\section*{The Marzari--Vanderbilt split in a four-site Rice--Mele chain}

\subsection*{General statement}
Let $P$ project onto orthonormal occupied orbitals $w_n$, and let $Q=1-P$. A gauge is a choice of these orbitals at fixed $P$. With $r_\alpha=x,y,z$, their spread is
\begin{equation}
\Omega=\sum_{n,\alpha}\left[\langle w_n|r_\alpha^2|w_n\rangle-\langle w_n|r_\alpha|w_n\rangle^2\right].
\end{equation}
Writing $r_\alpha^2=r_\alpha(Q+P)r_\alpha$ gives $\Omega=\Omega_I+\tilde\Omega$, where
\begin{equation}
\Omega_I=\sum_\alpha\mathrm{Tr}[Pr_\alpha Qr_\alpha],\qquad
\tilde\Omega=\sum_\alpha\sum_{m\ne n}|\langle w_m|r_\alpha|w_n\rangle|^2 .
\end{equation}
In a crystal the trace is per cell, $n$ labels the Wannier functions of one cell and $m$ those of all cells.

$\Omega_I$ depends on $P$ alone and is gauge invariant. $\tilde\Omega$ vanishes precisely when the $w_n$ diagonalise every $Pr_\alpha P$. In one dimension the eigenfunctions of $PxP$ achieve this; in three it is impossible unless $PxP$, $PyP$ and $PzP$ commute.

For one isolated band of a chain of period $a$, take Bloch states $e^{ikx}u_k$ smooth and periodic in $k$, with $u_k$ normalised per cell. On their amplitudes $PxP$ acts as $i\partial_k+\mathcal A$, with $\mathcal A=i\langle u_k|\partial_ku_k\rangle$. Its eigenfunctions $\exp[i\int_0^k(\mathcal A-\bar x)\,dk']$ must be periodic, so the Berry phase $\gamma$ fixes the centres:
\begin{equation}\label{eq:berry}
\bar x=a\left(\frac{\gamma}{2\pi}+j\right),\qquad
\gamma=\int_0^{2\pi/a}\mathcal A\,dk,\qquad j\in\mathbb Z .
\end{equation}

\subsection*{Two cells}
Mixing requires two occupied orbitals, so take two spinless electrons on an open chain $A_1,B_1,A_2,B_2$ at $x=(-3,-1,1,3)a/4$. Position is diagonal in the orthonormal site basis. Site energies are $-\Delta$ on $A$ and $+\Delta$ on $B$; hoppings are $-t$ within cells and $-s$ between them, with $\Delta,t>0$, $s\ge0$. In the order $(A_1,A_2,B_2,B_1)$,
\begin{equation}
H=\begin{pmatrix}-\Delta&-T\\-T&\Delta\end{pmatrix},\qquad
T=\begin{pmatrix}0&t\\t&s\end{pmatrix}.
\end{equation}
$T$ has eigenvalues $\lambda_\pm=s/2\pm\sqrt{s^2/4+t^2}$ and eigenvectors $v_+=(\sin\phi,\cos\phi)$, $v_-=(\cos\phi,-\sin\phi)$, where $\cot2\phi=s/2t$ and $0<\phi\le\pi/4$. The occupied states, of energy $-\sqrt{\Delta^2+\lambda_\pm^2}$, are
\begin{equation}
\psi_\pm=\left(v_\pm\cos\frac{\theta_\pm}{2},\;v_\pm\sin\frac{\theta_\pm}{2}\right),\qquad
\theta_\pm=\arctan\frac{\lambda_\pm}{\Delta}.
\end{equation}
In this basis $PxP=x_0+b\sigma_3+c\sigma_1$, with Pauli matrices $\sigma_i$ and
\begin{equation}
x_0\pm b=\frac a4(-1\pm2\cos2\phi)\cos\theta_\pm,\qquad
c=-\frac a2\sin2\phi\,\cos\frac{\theta_++\theta_-}{2}.
\end{equation}
Every gauge is the eigenbasis of $\mathbf e\cdot\boldsymbol\sigma$ for some unit vector $\mathbf e$, with centres $x_0\pm(ce_1+be_3)$. Since $\mathrm{Tr}[Px^2]=5a^2/8$,
\begin{equation}
\Omega_I=\frac{5a^2}{8}-2(x_0^2+b^2+c^2),\qquad
\tilde\Omega=2\left[b^2+c^2-(ce_1+be_3)^2\right].
\end{equation}
The gauge enters through $\tilde\Omega$ alone, which vanishes for $\mathbf e\parallel(c,0,b)$: the eigenbasis of $PxP$.

Assume $a=4$~\AA, $\Delta=0.5$~eV, $t=1$~eV and $s=0.6$~eV. The model then has $\Omega_I=1.97$~\AA$^2$. The energy eigenstates ($e_3=1$) add $\tilde\Omega=2c^2=7.24$~\AA$^2$. The eigenstates of $PxP$ add nothing and are centred at $-2.45$ and $1.42$~\AA.

The angle $\beta$ in $\mathbf e=(\sin\beta,0,\cos\beta)$ runs through the real gauges, and the figure follows the spread and its two parts along it at these values of $a$, $\Delta$, $t$ and $s$. Starting from the energy eigenstates at $\beta=0$, $\Omega_I$ stays constant while $\tilde\Omega$ carries the whole variation. At $\beta=1.76$, the eigenbasis of $PxP$, $\tilde\Omega$ vanishes and $\Omega$ touches its lower bound $\Omega_I$.

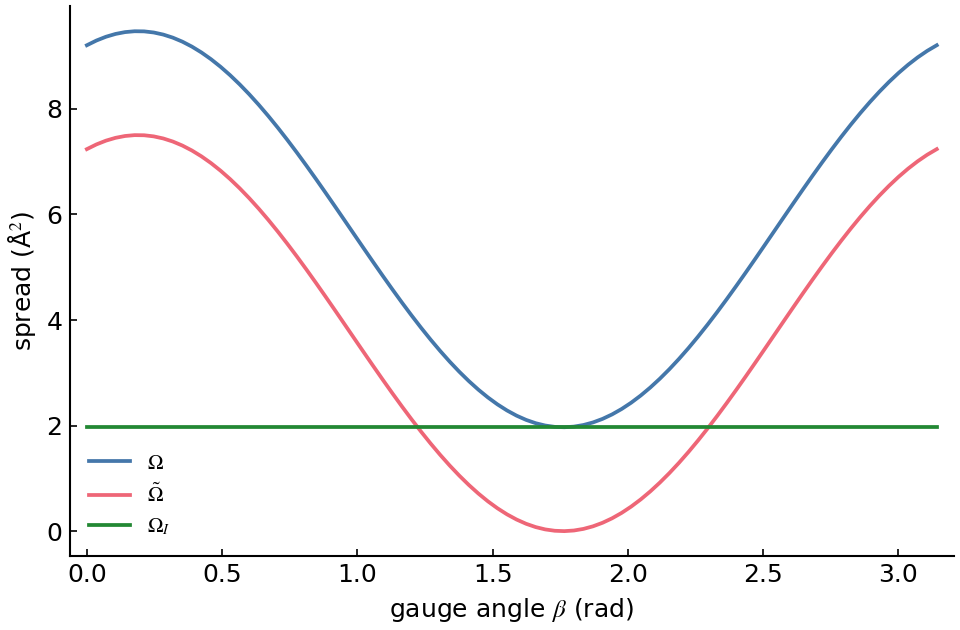

\subsection*{Berry phase}
At $s=0$ the cells decouple, $\theta_\pm=\pm\theta$ with $\theta=\arctan(t/\Delta)$, and the centres are $\pm a/2-(a/4)\cos\theta$. The infinite chain of these dimers has
\begin{equation}
u_k=\left(e^{-ika/4}\cos\frac\theta2,\;e^{-3ika/4}\sin\frac\theta2\right),\qquad
\gamma=\pi-\frac\pi2\cos\theta .
\end{equation}
Equation~\eqref{eq:berry} with $j=0,-1$ reproduces both centres. With the other parameters unchanged, $\gamma=2.44$ and the $j=0$ centre is at $1.55$~\AA.

\subsection*{A second direction}
Buckle the four-site chain at fixed $H$, placing $A$ at $y=h$ and $B$ at $y=-h$, with $h>0$. Then $PyP$ has traceless part $g\sigma_3$, with $g=h(\cos\theta_+-\cos\theta_-)/2$, and
\begin{equation}
[PxP,PyP]=-2icg\,\sigma_2 .
\end{equation}
$\tilde\Omega$ gains $2g^2(1-e_3^2)$. Minimising this quadratic form over unit vectors gives
\begin{equation}
\tilde\Omega_{\min}=S-\sqrt{S^2-4c^2g^2},\qquad S=b^2+c^2+g^2 .
\end{equation}
This vanishes precisely when the commutator does, which here means $s=0$. For $s=0.6$~eV and an assumed $h=1$~\AA, no gauge brings $\tilde\Omega$ below $0.0211$~\AA$^2$.